# Normal-incidence absorption in tilted anisotropic valleys: notes in the margin

**Result under comment.** Let $w$ be the inverse mass tensor of a valley, $\hat z$ the growth direction and $\hat e$ the polarisation in the plane of the well. Between subbands 1 and 2 the velocity obeys
$$\langle 2|v_i|1\rangle=\frac{w_{iz}}{w_{zz}}\,\langle 2|v_z|1\rangle ,$$
and the absorption is proportional to $f\,(\hat e\cdot w\cdot\hat z)^2/w_{zz}$, with $f$ the dimensionless oscillator strength.

**Premises.**

- Electrons are independent, with charge $-q$ and $q>0$.
- Each valley has the effective-mass Hamiltonian $H=\tfrac12\,\mathbf p\cdot w\cdot\mathbf p+V(z)$. Here $w$ is real, symmetric, positive definite and constant wherever the envelope is nonzero, and $\mathbf p$ is measured from the valley minimum.
- $V(z)$ binds at least two subbands.
- The optical field is uniform across the well, weak, and not reduced by the absorption. The surrounding medium has a uniform real refractive index $n_r$.

## Comment 1. "The cross term is removed by a phase factor"

The terms $w_{xz}p_xp_z$ and $w_{yz}p_yp_z$ couple the motion along $z$ to the motion in the plane. All components of $\mathbf p$ commute with one another, so the square in $p_z$ can be completed:
$$\tfrac12\mathbf p\cdot w\cdot\mathbf p=\frac{w_{zz}}2\Big(p_z+\frac{w_{xz}p_x+w_{yz}p_y}{w_{zz}}\Big)^2+\frac12\sum_{i,j=x,y}W_{ij}\,p_ip_j,\qquad W_{ij}=w_{ij}-\frac{w_{iz}w_{jz}}{w_{zz}} .$$

Since $V$ depends on $z$ alone, $p_x$ and $p_y$ are conserved and take the values $\hbar k_x$ and $\hbar k_y$. The bracket becomes $p_z+\hbar\kappa$ with
$$\kappa=\frac{w_{xz}k_x+w_{yz}k_y}{w_{zz}} .$$

Now write the envelope, up to normalisation in the plane, as
$$\Psi_{n\mathbf k}=e^{i(k_xx+k_yy)}\,e^{-i\kappa z}\,\varphi_n(z).$$
Differentiating the phase gives $p_z\big(e^{-i\kappa z}\varphi\big)=e^{-i\kappa z}(p_z-\hbar\kappa)\varphi$. The shift cancels the $+\hbar\kappa$ in the bracket, and what remains is
$$\Big[\frac{w_{zz}}2p_z^2+V(z)\Big]\varphi_n=E_n\varphi_n,\qquad E_n(\mathbf k)=E_n+\frac{\hbar^2}2\sum_{i,j=x,y}W_{ij}k_ik_j .$$

Two consequences are needed below. The function $\varphi_n$ does not depend on $\mathbf k$. The in-plane energy is the same for every subband, so $E_{21}=E_2-E_1$ is the transition energy at each $\mathbf k$.

## Comment 2. "The confinement mass is $1/w_{zz}$"

This mass differs in general from the $zz$ component of the mass tensor $w^{-1}$. For a spheroid with masses $m_l$ along its axis and $m_t$ across it, tilted by $\theta$ from $\hat z$,
$$w_{zz}\,(w^{-1})_{zz}=1+\frac{(m_l-m_t)^2}{m_lm_t}\sin^2\theta\cos^2\theta .$$
The two masses agree if $m_l=m_t$ or if a principal axis lies along $\hat z$. Otherwise $1/w_{zz}$ is the smaller one.

## Comment 3. "Hence the velocity is proportional to $v_z$"

The velocity operator is $v_i=(i/\hbar)[H,r_i]=\sum_jw_{ij}p_j$. Take its matrix element between subbands 1 and 2. A uniform field conserves $\mathbf k$, so both states carry the same $\mathbf k$ and therefore the same phase $e^{-i\kappa z}$. The phases cancel in the product:
$$\langle2|v_i|1\rangle=\hbar(w_{ix}k_x+w_{iy}k_y-w_{iz}\kappa)\,\langle\varphi_2|\varphi_1\rangle+w_{iz}\langle\varphi_2|p_z|\varphi_1\rangle .$$

The first term vanishes because $\varphi_1$ and $\varphi_2$ are orthogonal. Thus
$$\langle2|v_i|1\rangle=w_{iz}\langle\varphi_2|p_z|\varphi_1\rangle .$$
The case $i=z$ reads $\langle2|v_z|1\rangle=w_{zz}\langle\varphi_2|p_z|\varphi_1\rangle$, and division by it gives the stated ratio $w_{iz}/w_{zz}$.

The same ratio follows without the phase factor. For $i=x,y$,
$$v_i-\frac{w_{iz}}{w_{zz}}v_z=\sum_{j=x,y}W_{ij}\,p_j ,$$
because the $p_z$ terms cancel. The right side commutes with $H$ and is a number at fixed $\mathbf k$, so it has no matrix element between different subbands.

## Comment 4. "The field couples through $\hat e\cdot\mathbf v$"

Let the electric field be $F\hat e\cos\omega t$. With $-\partial\mathbf A/\partial t$ equal to the field, the vector potential is $\mathbf A=-(F/\omega)\,\hat e\sin\omega t$. Replacing $\mathbf p$ by $\mathbf p+q\mathbf A$ gives
$$\tfrac12(\mathbf p+q\mathbf A)\cdot w\cdot(\mathbf p+q\mathbf A)=\tfrac12\mathbf p\cdot w\cdot\mathbf p+q\,\mathbf A\cdot\mathbf v+\tfrac12q^2\mathbf A\cdot w\cdot\mathbf A .$$
The last term is a function of time alone and causes no transition. The linear term is $-(qF/\omega)(\hat e\cdot\mathbf v)\sin\omega t$.

Half of the sine's amplitude belongs to $e^{-i\omega t}$, the part that raises the energy by $\hbar\omega$. Fermi's golden rule then gives the upward rate per electron
$$\Gamma_{12}=\frac{2\pi}{\hbar}\Big(\frac{qF}{2\omega}\Big)^2|\langle2|\hat e\cdot\mathbf v|1\rangle|^2\,\delta(E_{21}-\hbar\omega).$$

## Comment 5. "The absorption is proportional to $f$"

Upward minus downward transitions at a given $\mathbf k$ are weighted by the difference of the two occupations. Neither the matrix element nor $E_{21}$ depends on $\mathbf k$, so the sum over $\mathbf k$ and spin yields $N=N_1-N_2$, the difference of the sheet densities in the two subbands of the valley.

The absorbed power per area is $\hbar\omega N\Gamma_{12}$. The incident intensity in the medium is $\tfrac12n_rc\varepsilon_0F^2$. Their ratio is the absorbed fraction for a single pass at normal incidence:
$$A(\omega)=\frac{\pi q^2N}{n_rc\varepsilon_0\,\omega}\,|\langle2|\hat e\cdot\mathbf v|1\rangle|^2\,\delta(E_{21}-\hbar\omega).$$

Define the oscillator strength with the confinement mass of Comment 2:
$$f=\frac{2w_{zz}}{E_{21}}\,|\langle\varphi_2|p_z|\varphi_1\rangle|^2 .$$

Comment 3 gives $|\langle2|\hat e\cdot\mathbf v|1\rangle|^2=(\hat e\cdot w\cdot\hat z)^2E_{21}f/(2w_{zz})$. The delta function sets $E_{21}/\omega=\hbar$, so
$$A(\omega)=\frac{\pi q^2\hbar N}{2n_rc\varepsilon_0}\;\frac{(\hat e\cdot w\cdot\hat z)^2}{w_{zz}}\;f\;\delta(E_{21}-\hbar\omega).$$

The denominator holds one power of $w_{zz}$, although the squared velocity ratio holds two. The other power is absorbed by the definition of $f$.

## Comment 6. "For a tilted spheroid"

Let the spheroid axis be $\hat u=(\sin\theta,0,\cos\theta)$. The inverse mass is $1/m_l$ along $\hat u$ and $1/m_t$ across it:
$$w=\frac1{m_t}\,\mathbb 1+\Big(\frac1{m_l}-\frac1{m_t}\Big)\hat u\hat u^{T}.$$
Reading off the components gives
$$|w_{xz}|=\Big|\frac1{m_t}-\frac1{m_l}\Big|\,|\sin\theta\cos\theta|,\qquad w_{yz}=0,\qquad w_{zz}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}.$$
The coupling at normal incidence vanishes for $\theta=0$, for $\theta=\pi/2$ and for $m_l=m_t$.

## Comment 7. "Sum over the oblique valleys"

The model for a (111) well has four spheroidal valleys with axes along the $\langle111\rangle$ directions. One axis is parallel to $\hat z=[111]/\sqrt3$. Its valley has $\theta=0$ and contributes nothing at normal incidence, whatever its population.

The other three axes are $[\bar111]$, $[1\bar11]$ and $[11\bar1]$, each divided by $\sqrt3$. Their scalar product with $\hat z$ is $\cos\theta=1/3$, so $\sin\theta=2\sqrt2/3$. The three unit vectors add up to $\hat z$, hence their in-plane parts add up to zero. Three in-plane vectors of equal length with zero sum are spaced by $2\pi/3$ in azimuth.

For polarisation azimuth $\beta$ and valley azimuths $\alpha_j$, the coupling is $(\hat e\cdot w\cdot\hat z)^2=w_{xz}^2\cos^2(\beta-\alpha_j)$, where $w_{xz}$ is the component from Comment 6. Moreover
$$\sum_{j=1}^3\cos^2(\beta-\alpha_j)=\frac32+\frac12\sum_{j=1}^3\cos(2\beta-2\alpha_j)=\frac32 ,$$
because the last three cosines are again spaced by $2\pi/3$ and cancel.

All three valleys share $w_{zz}$, and with it $E_{21}$ and $f$. If each holds one third of the total oblique density $N_o$, with the upper subbands empty, the absorption integrated over photon energy is
$$S=\int A\,d(\hbar\omega)=\frac{\pi q^2\hbar N_of}{2n_rc\varepsilon_0}\;\frac{w_{xz}^2}{2w_{zz}} ,$$
independent of the polarisation azimuth.

## Comment 8. Numbers for a PbTe/PbEuTe well

Model the PbEuTe barriers as hard walls at $z=0$ and $z=L$. Then $\varphi_n=\sqrt{2/L}\,\sin(n\pi z/L)$, and
$$E_{21}=\frac{3\pi^2\hbar^2w_{zz}}{2L^2},\qquad |\langle\varphi_2|p_z|\varphi_1\rangle|=\frac{8\hbar}{3L},\qquad f=\frac{2^8}{3^3\pi^2}.$$
The oscillator strength is $f$ = 0.961, independent of $w$ and $L$.

The assumed parameters of the model are:

- masses $m_t$ = 0.025 and $m_l$ = 0.25, in units of the free-electron mass $m_0$;
- well width $L$ = 20 nm;
- total density in the lowest oblique subbands $N_o$ = 10¹² cm⁻², shared equally, with the upper subbands empty;
- a Lorentzian line of full width at half maximum $\Gamma$ = 10 meV in place of the delta function.

The refractive index is set to the square root of the high-frequency dielectric constant of PbTe, 32.8 (compiled value, Pishtshev 2010), which gives $n_r$ = 5.73.

| Quantity for an oblique valley | Value |
|---|---|
| $m_0w_{zz}$ | 36.0 |
| $m_0\lvert w_{xz}\rvert$ | 11.3 |
| confinement mass $1/w_{zz}$, in $m_0$ | 0.0278 |
| velocity ratio $\lvert w_{xz}\rvert/w_{zz}$ | 0.314 |
| $m_0w_{xz}^2/w_{zz}$ | 3.56 |
| $E_{21}$ | 102 meV |

The integrated absorption is $S$ = 0.0327 meV. A normalised Lorentzian has the peak value $2/(\pi\Gamma)$, so the model well absorbs at resonance the fraction
$$A_{\rm peak}=\frac{2S}{\pi\Gamma},$$
which is 0.208 % of the normally incident light in a single pass.

The tilt angle $\theta$ between the spheroid axis and $\hat z$ is varied in the plot of the coupling factor $m_0w_{xz}^2/w_{zz}$, with the masses held at $m_t$ = 0.025 and $m_l$ = 0.25 in units of $m_0$. The factor vanishes when the axis lies along $\hat z$ or in the plane of the well, and its maximum lies closer to $\hat z$ than to the plane. The oblique valleys, at $\theta$ = 70.5°, sit far down the falling side of the curve.

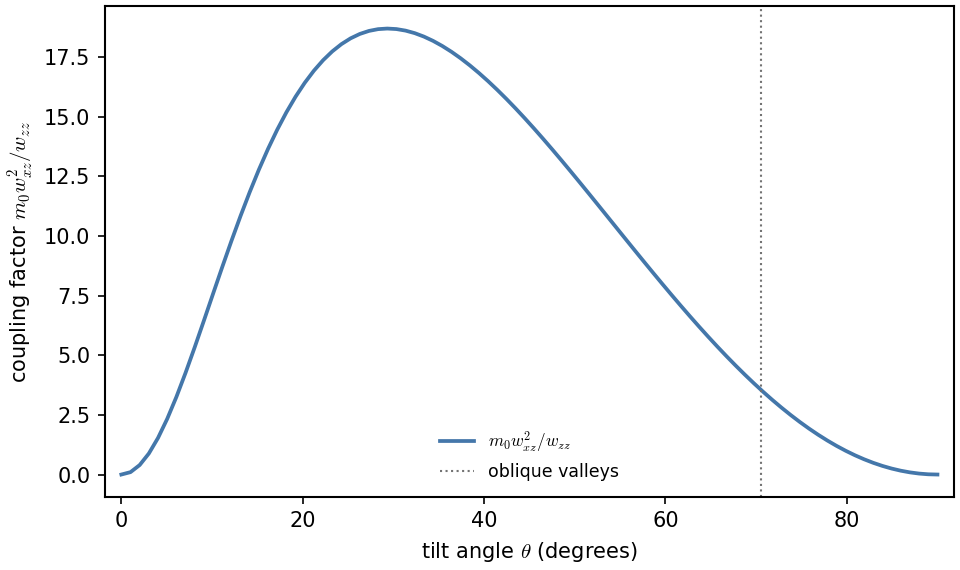

